Pad moduli from a centre-high removal profile

1. Problem and data

A GaAs wafer of diameter 100 mm (radius R = 50 mm) is fixed to a flat, rigid carrier without a retaining ring. A normal load W presses it on a water-saturated pad of thickness h. The pad is bonded to a rigid platen and cannot drain.

Polishing at sliding speed V gives the removal rate v at distance r from the wafer centre. A separate test at rest gives the sink δ, the approach of wafer to platen as the load rises from zero to W. All readings are made for the exercise and rounded as data are; ± denotes one standard error.

W = (300 ± 3) N
h = (1.20 ± 0.01) mm
δ = (54 ± 2) nm
V = 1.0 m/s

Reading | r (mm) | v (nm/s)
v₀ | 0 | 8.37
v₁ | 10 | 8.07
v₂ | 20 | 7.35
v₃ | 30 | 5.84
v₄ | 40 | 3.55

Each rate has a relative standard error σ_v = 1.0 %. All errors are independent. R, V and the radii of the readings are taken as free of error.

Wanted: the bulk modulus K and shear modulus G of the pad, the Preston coefficient k_P, and their standard errors.

2. Premises

(a) The wafer is rigid, flat, parallel to the platen and in full contact. No material constant of GaAs then enters the mechanics.

(b) Water neither leaves the pad nor moves through it. Solid and water act as one homogeneous, isotropic, linear elastic body with undrained bulk modulus K and shear modulus G ≪ K. The pressure p is the total pressure of solid and water, positive in compression. Weight and inertia are left out.

(c) The pad does not move at its base, z = 0. Its top, z = h, carries no shear stress. Polishing friction is thus left out of the mechanics, and p is the same at rest and in sliding.

(d) The pad is thin: h ≪ ℓ, where ℓ is the smaller of R and the length L found below.

(e) The pad surface outside the wafer is unloaded, and we impose p(R) = 0. A zone of width of order h at the rim is not resolved.

(f) Preston's law holds with the total contact pressure: v = k_P p V, with k_P and V uniform over the wafer.

The inferred values are parameters of this model.

3. Forward problem

Let u and w be the radial and upward components of the displacement vector d. Hooke's law and equilibrium give

div d = −p/K,   (1 + G/(3K)) ∇p = G ∇²d.

By (b) the bracket is replaced by 1. By (d) the z derivatives dominate the Laplacian. The radial equation then gives u ~ ph²/(Gℓ), and the volume equation gives w ~ ph³/(Gℓ²). The change of p across the thickness and the deviatoric normal stress are both of order Gw/h ~ p(h/ℓ)². To leading order, p depends on r alone and equals the contact pressure.

Under the wafer w(h) = −δ is uniform, so zero shear stress means ∂u/∂z = 0 at z = h. With u = 0 at z = 0, and a prime for d/dr,

G ∂²u/∂z² = p′,   u = (p′/G)(z²/2 − hz).

The volume pushed outward per unit length of circumference is

Q = ∫₀ʰ u dz = −h³p′/(3G).   (1)

Integrate div d = −p/K over the thickness:

δ = ph/K + (1/r)(rQ)′.   (2)

The sink is shared between compression of the pad and sideways squeezing. Insert (1) in (2) and multiply by K/h:

p − L² (1/r)(rp′)′ = p_c,
L = h √(K/(3G)),   p_c = Kδ/h.   (3)

G ≪ K gives L ≫ h. The constant p_c is the pressure that the sink δ would produce in a pad with no sideways motion.

Write Iₙ for the modified Bessel functions of the first kind, and set x = R/L. The solution of (3) that is finite at r = 0 and vanishes at r = R is

p(r) = p_c [1 − I₀(r/L)/I₀(x)].   (4)

I₀ increases with its argument, so p falls monotonically from centre to rim.

The mean pressure is p_m = W/(πR²). The integral of r I₀(r/L) from 0 to R equals RL I₁(x), so

p_m = p_c f(x),   f = 1 − 2I₁(x)/(x I₀(x)) = I₂(x)/I₀(x).   (5)

Dividing (4) by (5),

p(r)/p_m = [I₀(x) − I₀(r/L)]/I₂(x).   (6)

With t = x²/4 and sums over k ≥ 1,

I₀(x) − 1 = Σ tᵏ/(k!)²,   I₂(x) = Σ tᵏ/[(k − 1)!(k + 1)!].

Corresponding terms stand in the ratio (k + 1)/k, which is 2 for k = 1 and lies between 1 and 2 for the rest. Hence 1 < p(0)/p_m < 2 for every x > 0.

For L ≫ R the first terms of the series turn (6) into a parabola:

p = 2p_m (1 − r²/R²).   (7)

In the same limit f ≈ (x²/8)(1 − x²/6), and δ = p_m h/(Kf) becomes

δ ≈ 8p_m h³/(3GR²) + 4p_m h/(3K).   (8)

The second term is x²/6 times the first. As x → 0, both moduli drop out of the profile and K drops out of the sink.

4. Inversion

Step 1: the shape gives L. Let r₄ be the radius of the outermost reading and a = r₄/R = 0.80. In the ratio q = v₄/v₀ the factors k_P, V and p_c cancel:

q = [I₀(x) − I₀(ax)]/[I₀(x) − 1].   (9)

To see that (9) fixes x uniquely, write 1 − q = ⟨a²ᵏ⟩, where ⟨ ⟩ is the mean over k ≥ 1 with weights proportional to tᵏ/(k!)². Differentiation of the weights gives

dq/d ln x = −2 [⟨k a²ᵏ⟩ − ⟨k⟩⟨a²ᵏ⟩].

The bracket is the covariance of a rising and a falling function of k, so it is negative and q rises strictly with x. The limits are q → 1 − a² for x → 0 and q → 1 for x → ∞. One root exists if 1 − a² < q < 1, and none otherwise.

The data give q = 0.424, above the parabolic value 1 − a² = 0.360. The root is

x = 2.20,   L = R/x = 22.8 mm.

Step 2: load and sink give the moduli. From (3) and (5),

K = p_m h/(δf),   G = p_m h³x²/(3R²δf).   (10)

Here p_m = 38.2 kPa, f = 0.338 and p_c = 113 kPa. Therefore

K = 2.51 GPa,   G = 2.33 MPa.

Step 3: the centre rate gives the Preston coefficient. By (6) and (f),

k_P = v₀ I₂(x)/(V p_m [I₀(x) − 1]).   (11)

The centre pressure is 70.0 kPa, or 1.83 times the mean, and k_P = 1.20 × 10⁻¹³ Pa⁻¹.

5. Checks

The three inner readings off the centre were not used. Equation (4) with Preston's law predicts them:

r (mm) | predicted (nm/s) | read (nm/s) | read/predicted − 1 (%)
10 | 8.12 | 8.07 | -0.6
20 | 7.33 | 7.35 | 0.3
30 | 5.87 | 5.84 | -0.6

Each deviation is smaller than the standard error of one reading.

The removal profile grows flatter at the centre and steeper at the rim as x increases. The plot shows v against r, up to one pad thickness from the rim, for the parabola (7), for the inferred x = 2.20 and for x = 4, all with the centre rate held at v₀ = 8.37 nm/s. The readings off the centre lie above the parabola and below the curve for x = 4, while the curve fixed by v₀ and v₄ alone passes through the other three within their errors.

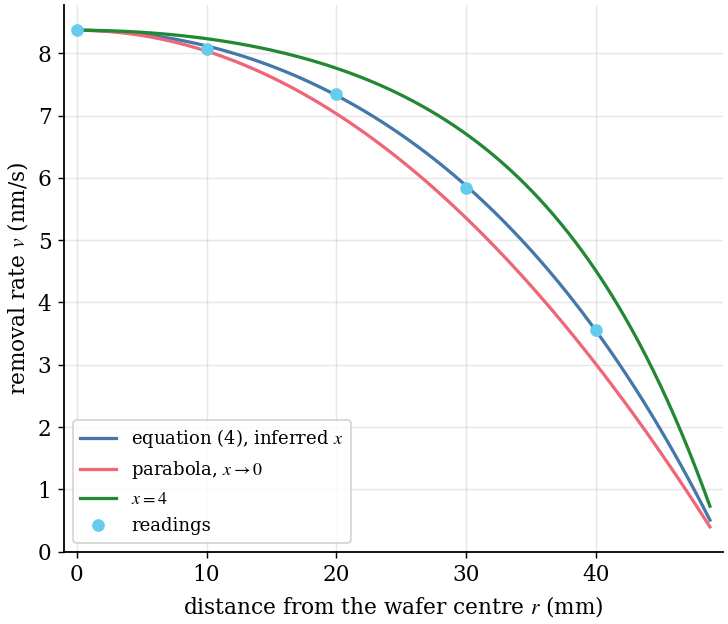

The inferred values agree with premises (b) and (d): K/G = 1100 and h/L = 0.053, with L < R. The outermost reading lies 8.3 pad thicknesses inside the rim.

The shear strain |∂u/∂z| is greatest at the base under the rim. With m = I₁(x)/I₀(x) it equals h p_c m/(GL) = 0.19 %, a small strain as linear elasticity requires.

6. Propagation of errors

Work to first order in small changes Δ. Each σ below is a relative standard error.

From data to x. Differentiating (9), with I₀′ = I₁, gives the sensitivity

S = d ln q/d ln x
= x { [I₁(x) − a I₁(ax)]/[I₀(x) − I₀(ax)] − I₁(x)/[I₀(x) − 1] }.

Then

Δln x = (Δln v₄ − Δln v₀)/S,   σ_x = σ_q/S,   σ_q = √2 σ_v.   (12)

Here S = 0.279. The error σ_q = 1.4 % in the ratio grows to σ_x = 5.1 % in x and in L.

From x to the moduli. The Bessel recurrences give dm/dx = 1 − m/x − m². With f = 1 − 2m/x this yields

n = d ln f/d ln x = 2(m²/f − 1) = 1.14.

Take logarithms in (10) and differentiate:

Δln K = Δln W + Δln h − Δln δ − n Δln x,
Δln G = Δln W + 3 Δln h − Δln δ + (2 − n) Δln x.   (13)

The four changes on the right are independent, so their contributions add in squares:

σ_K² = σ_W² + σ_h² + σ_δ² + n²σ_x²,
σ_G² = σ_W² + 9σ_h² + σ_δ² + (2 − n)²σ_x².

Source | contribution to σ_K (%) | contribution to σ_G (%)
load | 1.0 | 1.0
thickness | 0.8 | 2.5
sink | 3.7 | 3.7
rate ratio | 5.8 | 4.4
total | 7.0 | 6.3

The rate ratio is the largest source for both moduli.

Errors in load, thickness and sink move K and G the same way; an error in x moves them in opposite ways. From (13), the covariance of ln K and ln G is

C = σ_W² + 3σ_h² + σ_δ² − n(2 − n)σ_x²,

and the correlation coefficient is C/(σ_K σ_G) = −0.19. In K/G = 3R²/(x²h²) load and sink cancel. Its relative error is 2√(σ_x² + σ_h²) = 10 %.

From data to k_P. Define

b = d ln[p_m/p(0)]/d ln x = n − xm/[I₀(x) − 1] = 0.151.

The reading v₀ enters (11) both directly and through x, so its two parts are combined before squaring:

Δln k_P = (1 − b/S) Δln v₀ + (b/S) Δln v₄ − Δln W,
σ_k² = [(1 − b/S)² + (b/S)²] σ_v² + σ_W².   (14)

With b/S = 0.54, σ_k = 1.2 %. Thickness and sink do not enter.

Result:

L = (22.8 ± 1.2) mm
K = (2.51 ± 0.18) GPa
G = (2.33 ± 0.15) MPa
k_P = 1.20 × 10⁻¹³ Pa⁻¹, with a relative error of 1.2 %

7. Conditioning near the parabola

By (12) and (13), a relative error in q is multiplied in magnitude by 1/S in L, by n/S in K and by (2 − n)/S in G. For the same a and other values of x:

x | q | 1/S | n/S | (2 − n)/S
1/2 | 0.364 | 50.9 | 97.8 | 4.06
1 | 0.374 | 13.4 | 23.1 | 3.80
2 | 0.414 | 4.11 | 5.02 | 3.20
4 | 0.539 | 1.96 | 1.22 | 2.69
8 | 0.775 | 2.21 | 0.625 | 3.79

For small x the series give

q ≈ (1 − a²)(1 + a²x²/16),   S ≈ a²x²/8,   n ≈ 2 − x²/3.

The factor for K diverges as 16/(a²x²), while that for G tends to the finite value 8/(3a²) = 4.17. Data near the parabola (7) thus determine G but lose K, in agreement with (8).

The ratio q lies within one standard error of its parabolic value when a²x²/16 < σ_q. To this order that means x < 4√σ_q/a = 0.59, or L > 84 mm. Such a ratio would set a lower bound on L and no upper bound.

The present ratio lies 11 standard errors above the parabolic value, so compression of the pad is resolved. Keeping just the first term of (8) would give the shear modulus 8p_m h³/(3R²δ) = 1.30 MPa. By (10) this is too low by the factor 8f/x² = 0.56.

8. Sensitivity to the rim condition

Let the zero of the pressure lie at R + ε instead of R, with the readings unchanged. Treat q in (9) as a function of both x and a:

Δln q = S Δln x − T Δln a,
T = ax I₁(ax)/[I₀(x) − I₀(ax)] = 3.23.

Now Δln q = 0 and Δln a = −ε/R, so Δln x = −(T/S) ε/R. Since L = (R + ε)/x,

Δln L = (1 + T/S) ε/R = 12.6 ε/R.   (15)

A shift ε = 0.20 mm changes L by one standard error. This is less than h, the width scale of the unresolved rim zone. The values and standard errors of section 6 are therefore conditional on premise (e), p(R) = 0.